# Long-time asymptotics of the defocusing NLS equation by nonlinear steepest descent

## 1. Premises and conventions

We derive the large-$t$ form of the solution of the nonlinear Schrödinger (NLS) equation

$$iq_t+q_{xx}-2|q|^2q=0,\qquad q(x,0)=q_0(x), \tag{1}$$

from three premises.

1. The solution is smooth and is a Schwartz function of $x$ at each $t\ge0$.
2. The reflection coefficient $r(z)$, defined in Section 2, extends to a strip $|\operatorname{Im}z|<2d$. There it is analytic, bounded and tends to zero at infinity, and $1-rr^*$ stays bounded away from zero.
3. The limit is $t\to+\infty$ with $z_0=x/(2t)$ fixed.

A bar denotes complex conjugation, and $f^*(z)=\overline{f(\bar z)}$. The Pauli matrices are $\sigma_1$ and $\sigma_3$, and $f^{\sigma_3}=\operatorname{diag}(f,1/f)$. The matrix $E_{jk}$ has 1 in position $jk$ and zeros elsewhere. Powers and logarithms take their principal branches. On an oriented contour, the labels $+$ and $-$ mark boundary values from the left and from the right.

At each **Predict**, write down your answer before reading on.

## 2. From the wave equation to a jump problem

Consider the linear system $\Psi_x=U\Psi$, $\Psi_t=V\Psi$, with

$$U=\frac{iz}{2}\sigma_3+Q,\qquad Q=\begin{pmatrix}0&q\\ \bar q&0\end{pmatrix},$$

$$V=-\frac{iz^2}{2}\sigma_3-zQ+i\sigma_3\left(Q_x-|q|^2I\right).$$

In the compatibility condition $U_t-V_x+[U,V]=0$ the terms containing $z$ cancel. What remains is $Q_t-i\sigma_3Q_{xx}+2i|q|^2\sigma_3Q=0$, which is (1).

For real $z$, define the Jost solutions $\Psi^L$ and $\Psi^R$ by the behaviour $e^{i\theta\sigma_3/2}$ as $x\to-\infty$ and $x\to+\infty$ respectively, where

$$\theta=xz-tz^2 .$$

Both solve both linear equations, so they differ by a matrix independent of $x$ and $t$. The symmetry $\Psi\to\sigma_1\bar\Psi\sigma_1$ and the unit determinants give it the form

$$\Psi^L=\Psi^R\begin{pmatrix}\bar a&b\\ \bar b&a\end{pmatrix},\qquad |a|^2-|b|^2=1 . \tag{2}$$

The reflection coefficient $r=b/\bar a$ is therefore fixed by $q_0$, and $1-|r|^2=|a|^{-2}>0$.

Iterating the Volterra equations for the Jost solutions shows that the columns $\psi_1^R$ and $\psi_2^L$ are analytic for $\operatorname{Im}z>0$, and the other two for $\operatorname{Im}z<0$. It also shows that $b$ is a Schwartz function and that $a\to1$ at large $z$. The function $a=\det(\psi_1^R,\psi_2^L)$ has no zero in the upper half-plane, because a zero would be a nonreal eigenvalue of the self-adjoint operator $-2i\sigma_3(\partial_x-Q)$. Hence

$$m=\begin{cases}(\psi_1^R/a,\ \psi_2^L)\,e^{-i\theta\sigma_3/2},&\operatorname{Im}z>0,\\ (\psi_1^L,\ \psi_2^R/a^*)\,e^{-i\theta\sigma_3/2},&\operatorname{Im}z<0\end{cases}$$

is analytic off the real axis, with $m=I+m_1/z+\dots$ at infinity.

Inverting (2) gives $\psi_2^L=r\psi_1^L+\psi_2^R/\bar a$ and $\psi_1^R/a=\psi_1^L-\bar r\psi_2^L$. On the real axis, oriented to the right, these relations read

$$m_+=m_-v,\qquad v=\begin{pmatrix}1-|r|^2&re^{i\theta}\\-\bar re^{-i\theta}&1\end{pmatrix}. \tag{3}$$

This Riemann–Hilbert problem determines $m$. Since $\det v=1$, Liouville's theorem gives $\det m=1$; the ratio of two solutions is then entire and tends to $I$, so it equals $I$. Finally, the $z^0$ term of $m_x=\frac{iz}{2}[\sigma_3,m]+Qm$ recovers the field:

$$q=-i\,(m_1)_{12}. \tag{4}$$

## 3. Where the exponentials decay

> **Predict.** The jump contains both $e^{i\theta}$ and $e^{-i\theta}$. Into which regions of the complex plane can each be moved so that it decays?

Completing the square gives

$$\theta=tz_0^2-t(z-z_0)^2,\qquad \operatorname{Re}(i\theta)=2t\operatorname{Re}(z-z_0)\operatorname{Im}z .$$

The stationary point is $z_0$. Number the quadrants about it counterclockwise from the upper right. Then $e^{-i\theta}$ decays in quadrants 1 and 3, and $e^{i\theta}$ in quadrants 2 and 4.

The two exponentials must therefore be separated into different factors. In $m_+=m_-v$, a right-hand factor of $v$ can be absorbed into $m_+$ and moved up, while a left-hand factor can be absorbed into $m_-$ and moved down. For $z>z_0$ the suitable order is

$$v=\left(I+re^{i\theta}E_{12}\right)\left(I-\bar re^{-i\theta}E_{21}\right).$$

For $z<z_0$ the opposite order is required, and multiplication confirms that

$$v=\left(I-\frac{\bar re^{-i\theta}}{1-|r|^2}E_{21}\right)(1-|r|^2)^{\sigma_3}\left(I+\frac{re^{i\theta}}{1-|r|^2}E_{12}\right).$$

## 4. Removing the diagonal factor

> **Predict.** The middle factor contains no exponential, so moving it does not make it small. Which scalar problem removes it?

We need a function $\delta$ with $\delta_+=\delta_-(1-|r|^2)$ on $(-\infty,z_0)$, analytic elsewhere and tending to 1. Taking logarithms makes the jump additive, and the Plemelj formula gives

$$\delta(z)=\exp\left(i\int_{-\infty}^{z_0}\frac{\nu(s)}{s-z}\,ds\right),\qquad \nu(s)=-\frac{1}{2\pi}\ln\left(1-|r(s)|^2\right). \tag{5}$$

From here on, $\nu$ without an argument means $\nu(z_0)$. The real part of the exponent is a Poisson integral of modulus at most $\pi\max_s\nu(s)$, so $\delta$ and $1/\delta$ are bounded. Integration by parts displays the behaviour at the endpoint:

$$\delta(z)=(z-z_0)^{i\nu}e^{i\chi(z)},\qquad \chi(z)=-\int_{-\infty}^{z_0}\nu'(s)\ln(z-s)\,ds . \tag{6}$$

The value $\chi_0=\chi(z_0)$ is real. Put $\ell=|z-z_0|$. Along a nonreal ray from $z_0$, the derivative $\chi'$ grows at most like $|\ln\ell|$ as $\ell\to0$, so

$$\chi(z)-\chi_0=O\big(\ell(1+|\ln\ell|)\big). \tag{7}$$

The matrix $m\delta^{-\sigma_3}$ has the jump $\delta_-^{\sigma_3}v\,\delta_+^{-\sigma_3}$, in which the diagonal factor cancels. This jump is $w_4w_1$ for $z>z_0$ and $w_3w_2$ for $z<z_0$, where

$$w_1=I-r^*\delta^{-2}e^{-i\theta}E_{21},\qquad w_2=I+\frac{r\,\delta^{2}e^{i\theta}}{1-rr^*}E_{12},$$

$$w_3=I-\frac{r^*\delta^{-2}e^{-i\theta}}{1-rr^*}E_{21},\qquad w_4=I+r\,\delta^{2}e^{i\theta}E_{12}.$$

On the cut, $w_2$ takes $\delta_+$ and $w_3$ takes $\delta_-$. By premise 2, each $w_k$ is analytic in the part of the strip lying in quadrant $k$, where its exponential decays.

## 5. Opening the lenses

In quadrant $k$, draw an arm $\Sigma_k$ that leaves $z_0$ along the diagonal, reaches $|\operatorname{Im}z|=d$ and continues horizontally to infinity. Orient each arm towards increasing $\operatorname{Re}z$. Lens $k$ is the region between $\Sigma_k$ and the real axis.

> **Predict.** By which matrix should $m\delta^{-\sigma_3}$ be multiplied in each lens to cancel the jump on the real axis?

Multiply it on the right by $w_1^{-1}$, $w_2^{-1}$, $w_3$ and $w_4$ in lenses 1, 2, 3 and 4, and leave it unchanged elsewhere. Call the result $n$. For $z>z_0$ the new jump is $w_4^{-1}(w_4w_1)w_1^{-1}=I$, and the same cancellation occurs for $z<z_0$. The jumps have moved to the arms:

$$n_+=n_-w_k\quad\text{on }\Sigma_k .$$

Along the imaginary direction, $n=m\delta^{-\sigma_3}$ at large $z$. Since $\delta^{-\sigma_3}$ is diagonal, (4) holds with $n$ in place of $m$.

On the diagonal parts of the arms the decaying exponentials have modulus $e^{-t\ell^2}$. Outside the disc $\ell<d$, each $w_k-I$ is exponentially small in $t$.

## 6. The local model

> **Predict.** On what length scale does $e^{-t\ell^2}$ vary? What does the factor $(z-z_0)^{i\nu}$ produce when $z-z_0$ is measured on that scale?

The scale is $t^{-1/2}$, so set $\zeta=\sqrt{2t}\,(z-z_0)$. Then $e^{i\theta}=e^{itz_0^2}e^{-i\zeta^2/2}$ and $(z-z_0)^{2i\nu}=\zeta^{2i\nu}e^{-i\nu\ln2t}$. The rescaling has produced a phase logarithmic in time.

Freezing $r$ and $\chi$ at $z_0$ replaces $r\delta^2e^{i\theta}$ by $\rho\,\zeta^{2i\nu}e^{-i\zeta^2/2}$, where

$$\rho=r(z_0)\exp\left(\frac{ix^2}{4t}-i\nu\ln2t+2i\chi_0\right),\qquad 1-|\rho|^2=e^{-2\pi\nu}. \tag{8}$$

Let $w_k^0$ be the frozen matrices, placed on four infinite diagonal rays. We seek a bounded matrix $M(\zeta)$, the parametrix, with these jumps and with $M=I+M_1/\zeta+\dots$ at infinity. If $r(z_0)=0$, then $M=I$. Take $r(z_0)\neq0$ in the rest of this construction.

Undo the lens multiplications on $M$, using the $w_k^0$, and multiply on the right by

$$G=\zeta^{i\nu\sigma_3}e^{-i\zeta^2\sigma_3/4}.$$

Call the result $Y$. Each $w_k^0$ is a constant triangular matrix conjugated by $G$. On the negative axis, $G_-^{-1}G_+=e^{-2\pi\nu\sigma_3}$ restores the diagonal factor. Thus, on the whole real axis,

$$Y_+=Y_-\begin{pmatrix}1-|\rho|^2&\rho\\-\bar\rho&1\end{pmatrix}. \tag{9}$$

## 7. Solving the model

> **Predict.** The jump (9) does not depend on $\zeta$. What follows for $Y'Y^{-1}$?

The derivative $Y'$ has the same jump as $Y$, so $Y'Y^{-1}$ is entire. In each sector, $Y$ equals $MG$ times a constant matrix, and therefore

$$Y'Y^{-1}=M'M^{-1}+\left(\frac{i\nu}{\zeta}-\frac{i\zeta}{2}\right)M\sigma_3M^{-1}=-\frac{i\zeta}{2}\sigma_3+\frac i2[\sigma_3,M_1]+O(\zeta^{-1}).$$

By Liouville's theorem the last term vanishes. The jumps respect the symmetry $M=\sigma_1M^*\sigma_1$, so $(M_1)_{21}=\overline{(M_1)_{12}}$. With $\eta=-i(M_1)_{12}$,

$$Y'=\begin{pmatrix}-i\zeta/2&-\eta\\-\bar\eta&i\zeta/2\end{pmatrix}Y . \tag{10}$$

The first row gives $Y_{21}=-(Y_{11}'+\tfrac{i\zeta}{2}Y_{11})/\eta$. Inserting this in the second row gives

$$Y_{11}''+\left(\frac{\zeta^2}{4}+\frac i2-|\eta|^2\right)Y_{11}=0 .$$

The parabolic-cylinder function $D_p(\xi)$ solves Weber's equation $D_p''+(p+\tfrac12-\tfrac{\xi^2}{4})D_p=0$. We use two of its standard properties, with the Wronskian defined by $\mathcal W[f,g]=fg'-f'g$:

$$D_p(\xi)\sim\xi^pe^{-\xi^2/4}\quad\left(|\arg\xi|<\tfrac{3\pi}{4}\right),\qquad \mathcal W[D_p(\xi),D_p(-\xi)]=\frac{\sqrt{2\pi}}{\Gamma(-p)} .$$

The substitution $\xi=\pm e^{i\pi/4}\zeta$ turns the equation for $Y_{11}$ into Weber's equation with $p=i|\eta|^2$.

> **Predict.** Between the rays, above and below the origin, $Y_{11}\sim\zeta^{i\nu}e^{-i\zeta^2/4}$. What does this require of $|\eta|$?

Matching the power of $\zeta$ requires $|\eta|^2=\nu$. Each of the two sectors contains directions in which $e^{-i\zeta^2/4}$ decays, and this singles out the solution. In the upper and lower half-planes respectively,

$$Y_{11}^+=e^{-3\pi\nu/4}D_{i\nu}(e^{-3\pi i/4}\zeta),\qquad Y_{11}^-=e^{\pi\nu/4}D_{i\nu}(e^{i\pi/4}\zeta).$$

The real prefactors cancel the constants arising from $\xi^{i\nu}$. The second column follows from $Y=\sigma_1Y^*\sigma_1$.

The phase of $\eta$ comes from the 21 entry of $Y_-^{-1}Y_+$ in (9):

$$-\bar\rho=Y_{11}^-Y_{21}^+-Y_{21}^-Y_{11}^+=-\frac{\mathcal W[Y_{11}^-,Y_{11}^+]}{\eta}.$$

The prefactors contribute $e^{-\pi\nu/2}$ to the Wronskian, and $d\xi/d\zeta$ contributes $e^{i\pi/4}$. Hence

$$\eta=\frac{\sqrt{2\pi}\,e^{i\pi/4}e^{-\pi\nu/2}}{\bar\rho\,\Gamma(-i\nu)} . \tag{11}$$

With $|\Gamma(i\nu)|^2=\pi/(\nu\sinh\pi\nu)$ and $|\rho|^2=2e^{-\pi\nu}\sinh\pi\nu$, this again gives $|\eta|^2=\nu$. Its argument is $\pi/4+\arg\rho+\arg\Gamma(i\nu)$.

Conversely, these formulas construct the parametrix. Both $Y_\pm$ solve (10) with unit determinant, so $Y_-^{-1}Y_+$ is constant. Its 21 entry is $-\bar\rho$ by (11), and its 12 entry is $\rho$ by symmetry. The limit $\zeta\to+\infty$ shows that its 22 entry is 1, and the determinant fixes the remaining entry. In each lens, multiplication by the triangular factor leaves one column of $Y_+$ and one of $Y_-$, up to a constant, both within the range of the asymptotic formula for $D_p$. So $M$ has the required expansion.

## 8. Bounding the error

Define $R=nM^{-1}$ inside the disc $\ell<d$ and $R=n$ outside it. Orient the circle counterclockwise, and write the jumps as $R_+=R_-J$.

> **Predict.** The contour of $R$ consists of the outer arms, the inner arms and the circle. Which part supplies the leading term of $q$?

**Outer arms.** Here $J-I$ is exponentially small in the $L^1$, $L^2$ and $L^\infty$ norms.

**Inner arms.** Here $J=M_-w_k(w_k^0)^{-1}M_-^{-1}$. The matrices $M^{\pm1}$ are bounded independently of $t$, because $|\rho|$ is fixed. By (7) and the analyticity of $r$,

$$J-I=O\big(\ell(1+|\ln\ell|)\,e^{-t\ell^2}\big).$$

Rescaling $\ell$ by $t^{-1/2}$ gives the norms $O(t^{-1}\ln t)$ in $L^1$, $O(t^{-3/4}\ln t)$ in $L^2$ and $O(t^{-1/2}\ln t)$ in $L^\infty$.

**Circle.** Here $|\zeta|=d\sqrt{2t}$ is large, and

$$J=M^{-1}=I-\frac{M_1}{\sqrt{2t}\,(z-z_0)}+O(t^{-1}).$$

By the Plemelj formula, $R$ satisfies the integral equation

$$R(z)=I+\frac{1}{2\pi i}\int\frac{R_-(s)\,(J(s)-I)}{s-z}\,ds .$$

The Cauchy boundary operator is bounded on $L^2$ for this contour, which has finitely many smooth arcs meeting at nonzero angles. Since $\|J-I\|_\infty\to0$, the Neumann series for $R_-$ converges at large $t$ and gives $\|R_--I\|_2=O(\|J-I\|_2)=O(t^{-1/2})$.

The coefficient of $1/z$ in $R$ is

$$R_1=-\frac{1}{2\pi i}\int(J-I)\,ds-\frac{1}{2\pi i}\int(R_--I)(J-I)\,ds .$$

The second integral is $O(t^{-1})$ by the Cauchy–Schwarz inequality. In the first, the arms contribute $O(t^{-1}\ln t)$ and the circle contributes its residue. The circle therefore supplies the leading term:

$$R_1=\frac{M_1}{\sqrt{2t}}+O(t^{-1}\ln t).$$

## 9. The result

Outside the disc $R=n$, so (4) gives $q=\eta/\sqrt{2t}+O(t^{-1}\ln t)$. Insert (8) and (11). Under premises 1–3,

$$\boxed{q(x,t)=\frac{\alpha(z_0)}{\sqrt t}\exp\left(\frac{ix^2}{4t}-i\nu\ln2t\right)+O\!\left(\frac{\ln t}{t}\right)} \tag{12}$$

with $z_0=x/(2t)$ and

$$|\alpha(z_0)|^2=\frac\nu2,\qquad \nu=-\frac1{2\pi}\ln\left(1-|r(z_0)|^2\right),$$

$$\arg\alpha(z_0)=\frac\pi4+\arg\Gamma(i\nu)+\arg r(z_0)-2\int_{-\infty}^{z_0}\nu'(s)\ln(z_0-s)\,ds . \tag{13}$$

Where $r(z_0)=0$, $\alpha=0$.

> **Predict.** Can the relation $|\alpha|^2=\nu/2$ be read off from (1)? What does (12) become for a weak pulse?

Insert the leading term in (1), with $\alpha$ and $\nu$ held constant. The linear terms give $\nu q/t$ and the cubic term gives $-2|\alpha|^2q/t$, so they cancel when $|\alpha|^2=\nu/2$. The logarithmic phase is thus the time integral of the nonlinear frequency shift $2|q|^2=\nu/t$.

To first order in $q_0$, the Volterra equations give $a=1$ and $r=\hat q_0(z)=\int q_0e^{-izx}dx$. Then $\nu\approx|\hat q_0(z_0)|^2/(2\pi)$ and $\arg\Gamma(i\nu)\to-\pi/2$. The leading term becomes

$$\frac{\hat q_0(z_0)}{\sqrt{4\pi t}}\,e^{ix^2/(4t)-i\pi/4}, \tag{14}$$

which is the stationary-phase value of the linear solution $\frac1{2\pi}\int\hat q_0e^{i\theta}dz$.

## 10. A pulse in a model silicon nitride waveguide

Model the waveguide as lossless and single-mode, with an envelope $\mathcal E$ obeying

$$i\mathcal E_Z-\frac{\beta_2}{2}\mathcal E_{TT}+\gamma|\mathcal E|^2\mathcal E=0 .$$

Here $Z$ is distance, $T$ is retarded time and $|\mathcal E|^2$ is power. Take an assumed normal dispersion $\beta_2$ = 0.2 ps²/m and an assumed Kerr coefficient $\gamma$ = 1 W⁻¹ m⁻¹. The results below belong to this model.

Launch $\mathcal E=\sqrt{P_0}\operatorname{sech}(T/T_0)$ with $P_0$ = 180 W and $T_0$ = 0.05 ps, and observe it at $Z$ = 0.5 m. The complex conjugate of the envelope equation becomes (1) under

$$x=\frac{T}{T_0},\qquad t=\frac{Z}{2L_D},\qquad q=\frac{\bar{\mathcal E}}{\sqrt{P_s}},\qquad L_D=\frac{T_0^2}{\beta_2},\qquad P_s=\frac{1}{\gamma L_D}.$$

This gives $L_D$ = 12.5 mm, $P_s$ = 80 W and $t$ = 20. The initial field is $q_0=A\operatorname{sech}x$, with $A=\sqrt{P_0/P_s}$ = 1.50.

**Scattering data.** At $t=0$ write $\psi_2^L=e^{-izx/2}(f,g)^{\mathsf T}$, so that $f'=izf+q_0g$ and $g'=q_0f$. By (2), $g\to a$ and $f\sim be^{izx}$ as $x\to+\infty$. Eliminating $f$ and setting $y=(1+\tanh x)/2$ gives

$$y(1-y)g_{yy}+(c-y)g_y-A^2g=0,\qquad c=\frac{1-iz}{2}.$$

The solution with $g\to1$ and $f\to0$ at $y=0$ is ${}_2F_1(iA,-iA;c;y)$. Gauss's theorem gives its value $a$ at $y=1$. The connection formula there contains the term $\Gamma(c)\Gamma(-c)(1-y)^c/|\Gamma(iA)|^2$, which gives $b$ through $f=g'/q_0$:

$$a=\frac{\Gamma(c)^2}{\Gamma(c-iA)\Gamma(c+iA)},\qquad b=\frac{\sinh\pi A}{\cosh(\pi z/2)} .$$

All their zeros and poles have $|\operatorname{Im}z|\ge1$, while $a\to1$ and $b\to0$ along the strip between. Premise 2 therefore holds with $d=1/4$, and

$$\nu(z)=\frac1{2\pi}\ln\left(1+\frac{\sinh^2\pi A}{\cosh^2(\pi z/2)}\right).$$

> **Predict.** Will the output pulse be taller or lower, and wider or narrower, than with $\gamma=0$?

**Power.** The leading term of (12) gives the power $P(T)=P_s\,\nu(z_0)/(2t)$ at $z_0=T/(2tT_0)$. At the centre, $\nu(0)=\pi^{-1}\ln\cosh\pi A$ = 1.28. Solving $\nu(z_h)=\nu(0)/2$ gives

$$\cosh\frac{\pi z_h}{2}=\sqrt2\,\cosh\frac{\pi A}{2},$$

and the full width at half maximum is $4tz_hT_0$. For $\gamma=0$, with the same scales, (14) replaces $\nu(z)$ by $\tfrac{\pi}{2}A^2\operatorname{sech}^2(\pi z/2)$, and the half-maximum condition becomes $\cosh(\pi z_h/2)=\sqrt2$.

| Leading term at the output | With Kerr term | With $\gamma=0$ |
|---|---|---|
| Central power (W) | 2.56 | 7.07 |
| Full width at half maximum (ps) | 6.89 | 2.24 |
| Energy $\int P\,dT$ (pJ) | 18 | 18 |

The Kerr term makes the pulse lower and wider. Numerical integration of either profile returns the launched energy $2P_0T_0$ = 18 pJ.

The leading term of (12) gives the output power $P=P_s\,\nu(z_0)/(2t)$, plotted here against $T$ beside its $\gamma=0$ counterpart from (14), for $P_0$ = 180 W, $T_0$ = 0.05 ps and $Z$ = 0.5 m. Without the Kerr term the profile is a $\operatorname{sech}^2$ that peaks at 7.07 W. With it, the logarithm in $\nu$ gives a broad dome of height 2.56 W, and the energy missing from the centre appears in the wings, so the two areas are equal.

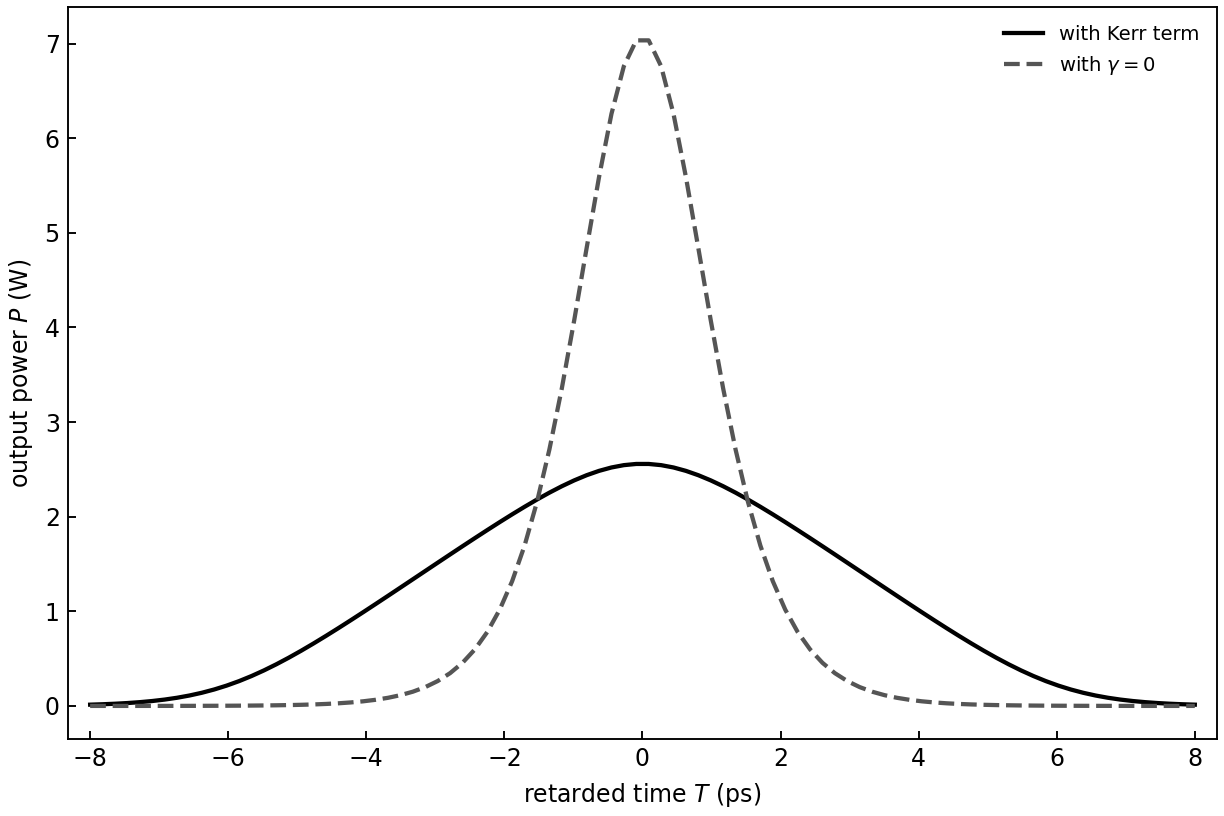

**Phase.** At the centre $r(0)=\tanh\pi A$ is positive, and (13) gives $\arg\alpha(0)$ = −2.04 rad. The logarithmic term $-\nu\ln2t$ adds −4.72 rad to the phase of $q$; the phase of $\mathcal E$ has the opposite sign.

> **Predict.** The launched pulse is even, so $q$ stays even and $\alpha(-z_0)=\alpha(z_0)$. Yet $\arg r=\arg a$ is odd in $z$. Which term of (13) restores the symmetry?

The integral term $2\chi_0$ does, because the other two terms are even. At $z_0=2$, $\arg r$ is 2.47 rad and $2\chi_0$ is −4.11 rad. At $z_0=-2$ they are −2.47 rad and 0.829 rad. The two points have the same $\arg\alpha$, namely −2.67 rad.